## Appendix: Nucleation barrier of Cu₆Sn₅ on a copper pad under eutectic Sn–Pb

### Problem

A eutectic Sn–Pb melt at 200 °C covers a flat copper pad. The melt carries dissolved copper in excess of its saturation value with respect to the compound Cu₆Sn₅, and the compound nucleates on the pad. The system is treated as a model with the following data.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 200 °C | given |
| Cu mole fraction in the melt | $x$ | 0.6 % | given |
| Cu mole fraction at saturation with Cu₆Sn₅ | $x_s$ | 0.4 % | assumed |
| Volume of one Cu₆Sn₅ formula unit | $v$ | 0.20 nm³ | assumed |
| Interfacial energy, nucleus–melt | $\gamma$ | 0.10 J/m² | assumed |
| Interfacial energy, pad–melt | $\sigma_{PM}$ | 0.30 J/m² | assumed |
| Interfacial energy, pad–nucleus | $\sigma_{PN}$ | 0.23 J/m² | assumed |

Find

1. the driving force per formula unit;
2. the contact angle and the size of the critical nucleus;
3. the nucleation barrier, in eV and in units of $k_BT$;
4. the Cu mole fraction at which the barrier equals 15 $k_BT$.

**Premises.** The compound is stoichiometric and takes up no lead. Copper in the melt obeys Henry's law. The saturated reference melt has the same temperature, pressure, Sn activity and Henry coefficient as the actual melt. The melt is a reservoir whose chemical potentials stay fixed while one nucleus forms. The pad is flat, rigid and inert, so the atoms of the nucleus come from the melt. The interfacial energies are isotropic and independent of size, the nucleus is a spherical cap, and it carries no elastic strain energy.

**Conventions.** The contact angle $\theta$ is measured through the nucleus. The driving force $\Delta\mu$ is positive when the compound is more stable than its constituents in the melt. Printed values are rounded, while the calculation carries the unrounded ones.

### Solution

#### 1. Driving force per formula unit

One formula unit forms by the reaction

$$6\,\mathrm{Cu(melt)}+5\,\mathrm{Sn(melt)}\rightarrow \mathrm{Cu_6Sn_5(solid)} .$$

With $\mu_c$ the chemical potential of the bulk compound per formula unit, the free energy released is

$$\Delta\mu = 6\mu_{\mathrm{Cu}}+5\mu_{\mathrm{Sn}}-\mu_c .$$

In the saturated reference melt the compound and the melt are in equilibrium:

$$0 = 6\mu_{\mathrm{Cu}}^{s}+5\mu_{\mathrm{Sn}}-\mu_c .$$

The Sn term is the same in both lines because the Sn activity is the same. Subtraction leaves $\Delta\mu=6(\mu_{\mathrm{Cu}}-\mu_{\mathrm{Cu}}^{s})$. By Henry's law the activity of copper is proportional to its mole fraction, with the same coefficient in both melts. Hence

$$\Delta\mu = 6k_BT\ln S,\qquad S=\frac{x}{x_s}. \tag{A1}$$

The factor 6 counts the copper atoms in one formula unit.

The absolute temperature is 473.15 K, so $k_BT$ = 40.8 meV. The supersaturation ratio is

$S$ = 0.6 % / 0.4 % = 1.50.

The driving force is therefore

$\Delta\mu$ = 6 × 40.8 meV × ln(1.50) = **99.2 meV per formula unit**.

#### 2. Contact angle and critical size

*Work of formation.* Let the cap have radius of curvature $r$, and write $c=\cos\theta$. Its volume, its area against the melt and its area against the pad are

$$V=\frac{\pi r^3}{3}(2+c)(1-c)^2,\qquad A_{NM}=2\pi r^2(1-c),\qquad A_{PN}=\pi r^2(1-c^2).$$

The cap contains $V/v$ formula units. It creates the area $A_{NM}$ and replaces pad–melt interface by pad–nucleus interface over the area $A_{PN}$. The work of formation at constant temperature and pressure is

$$W=-\frac{V}{v}\Delta\mu+\gamma A_{NM}+(\sigma_{PN}-\sigma_{PM})A_{PN}. \tag{A2}$$

*Shape at fixed volume.* Define

$$u=\frac{\sigma_{PM}-\sigma_{PN}}{\gamma},\qquad s(c)=2(1-c)-u(1-c^2),\qquad g(c)=(2+c)(1-c)^2 .$$

The two interfacial terms of (A2) add up to $\pi\gamma r^2 s$, and the volume is $V=\pi r^3g/3$. Elimination of $r$ gives the interfacial energy at fixed volume:

$$\pi\gamma\left(\frac{3V}{\pi}\right)^{2/3}\Phi(c),\qquad \Phi(c)=\frac{s(c)}{g(c)^{2/3}} .$$

With $s'=-2+2uc$ and $g'=-3(1-c^2)$, differentiation yields

$$\frac{d\Phi}{dc}=\frac{s'g-\tfrac23 s g'}{g^{5/3}}=\frac{2(1-c)^2(c-u)}{g^{5/3}} .$$

For $-1<u<1$ this derivative is negative at $c<u$ and positive at $c>u$. The interfacial energy thus has its minimum at $c=u$, which is Young's equation:

$$\cos\theta=\frac{\sigma_{PM}-\sigma_{PN}}{\gamma}. \tag{A3}$$

The data give

$\cos\theta$ = (0.30 J/m² − 0.23 J/m²) / (0.10 J/m²) = 0.700,

so **$\theta$ = 45.6°**.

*Reduction to one variable.* Insertion of $u=c$ into $s$ gives

$$s=2(1-c)-c(1-c^2)=(1-c)(2-c-c^2)=(2+c)(1-c)^2 .$$

The interfacial and the volume terms therefore share one shape factor,

$$f(\theta)=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}, \tag{A4}$$

and (A2) becomes

$$W(r)=f(\theta)\left[4\pi r^2\gamma-\frac{4\pi r^3}{3}\,\frac{\Delta\mu}{v}\right]. \tag{A5}$$

*Critical radius.* The first derivative is

$$\frac{dW}{dr}=f(\theta)\left[8\pi r\gamma-4\pi r^2\frac{\Delta\mu}{v}\right],$$

which vanishes at

$$r^*=\frac{2\gamma v}{\Delta\mu}. \tag{A6}$$

The second derivative there equals $-8\pi\gamma f(\theta)$. It is negative, so $r^*$ marks a maximum along the growth path. A smaller cap lowers its free energy by dissolving, and a larger cap by growing.

For the numerical work the interfacial energy is expressed as $\gamma$ = 0.10 J/m² = 0.624 eV/nm². Then

$r^*$ = 2 × 0.624 eV/nm² × 0.20 nm³ / (0.0992 eV) = **2.52 nm**.

The height of the critical cap is $r^*(1-\cos\theta)$ = 0.755 nm, and its base radius is $r^*\sin\theta$ = 1.80 nm. The shape factor is

$f$ = (2 + 0.700) × (1 − 0.700)² / 4 = 0.0607.

The volume of the cap is $V^*=\tfrac{4\pi}{3}r^{*3}f$ = 4.06 nm³. It holds

$n^*$ = 4.06 nm³ / (0.20 nm³) = **20.3 formula units**.

#### 3. Nucleation barrier

Substitution of (A6) into (A5) gives

$$W^*=f(\theta)\left[\frac{16\pi\gamma^3v^2}{\Delta\mu^2}-\frac{32\pi\gamma^3v^2}{3\Delta\mu^2}\right]=\frac{16\pi\gamma^3v^2}{3\Delta\mu^2}f(\theta).$$

With the driving force (A1) the barrier is

$$\boxed{W^*=\frac{16\pi\,\gamma^3v^2}{3\,(6k_BT\ln S)^2}\,f(\theta)} \tag{A7}$$

The volume and the driving force enter through the ratio $v/\Delta\mu$, so both must refer to the same amount of compound. A count per copper atom uses $v/6$ with $k_BT\ln S$ and gives the same barrier.

The numerical value is

$W^*$ = 16π × (0.624 eV/nm²)³ × (0.20 nm³)² × 0.0607 / [3 × (0.0992 eV)²] = **1.01 eV**.

The units combine as (eV³/nm⁶) × nm⁶ / eV² = eV. In thermal units,

$W^*/k_BT$ = 1.01 eV / (0.0408 eV) = **24.7**.

*Comparison with nucleation inside the melt.* A spherical nucleus away from the pad corresponds to $f=1$ in (A5). Its barrier is 16.6 eV, or 406 $k_BT$. The pad multiplies this barrier by $f(\theta)$ = 0.0607.

*Check by separate terms.* The three contributions to (A2), evaluated at the critical size, are as follows.

| Contribution | Expression | Value |
|---|---|---|
| Nucleus–melt interface created | $\gamma A_{NM}$ | 7.45 eV |
| Pad–melt interface replaced | $(\sigma_{PN}-\sigma_{PM})A_{PN}$ | −4.43 eV |
| Compound formed from the melt | $-n^*\Delta\mu$ | −2.01 eV |
| Sum | $W^*$ | 1.01 eV |

The sum reproduces the barrier from (A7). The last contribution has twice the magnitude of the barrier, because (A6) gives $n^*\Delta\mu=\tfrac{8\pi}{3}\gamma r^{*2}f=2W^*$.

#### 4. Copper content for a prescribed barrier

Let the required barrier be $W^*=b\,k_BT$ with $b$ = 15. Equation (A7) is solved for the supersaturation on the branch $S>1$:

$$\ln S_b=\sqrt{\frac{4\pi\gamma^3v^2f(\theta)}{27\,b\,(k_BT)^3}} . \tag{A8}$$

At fixed temperature, interfacial energies and formula volume, the barrier varies as $1/(\ln S)^2$. Equation (A8) is therefore equivalent to

$$\ln S_b=\ln S\,\sqrt{\frac{W^*}{b\,k_BT}} .$$

The numbers give

$\ln S_b$ = ln(1.50) × √(24.7 / 15) = 0.520,

so $S_b$ = 1.68. The corresponding Cu mole fraction is

$x_b=S_bx_s$ = 1.68 × 0.4 % = **0.673 %**.

The increase from 0.6 % to 0.673 % lowers the barrier by 9.68 $k_BT$. The Boltzmann factor $\exp(-W^*/k_BT)$ rises by the factor 1.60 × 10⁴.

The Cu mole fraction $x$ is varied in the figure, which shows the barrier $W^*/k_BT$ from (A7) at 200 °C, with $x_s$ = 0.4 %, $v$ = 0.20 nm³, $\gamma$ = 0.10 J/m² and $\cos\theta$ = 0.700 held fixed. The barrier falls steeply at first and then more slowly as $x$ increases. It passes through 24.7 $k_BT$ at the given composition and reaches the required 15 $k_BT$ at $x_b$ = 0.673 %.

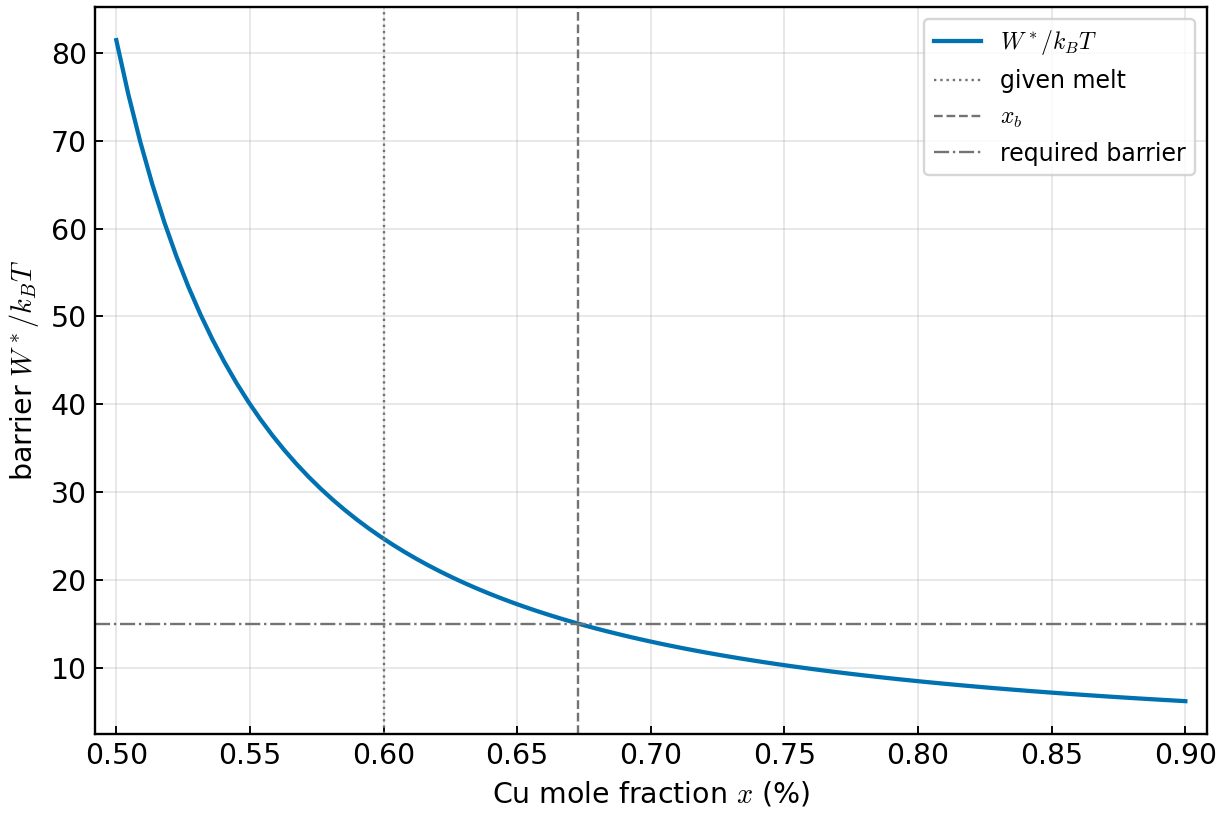

### Result

For the model melt at 200 °C with $S$ = 1.50, the driving force is 99.2 meV per formula unit. The critical cap has a radius of curvature of 2.52 nm and contains 20.3 formula units. Its barrier is 1.01 eV, or 24.7 $k_BT$. A barrier of 15 $k_BT$ requires a Cu mole fraction of 0.673 %. These values follow from the assumed saturation content, formula volume and interfacial energies, and they belong to the model defined by them.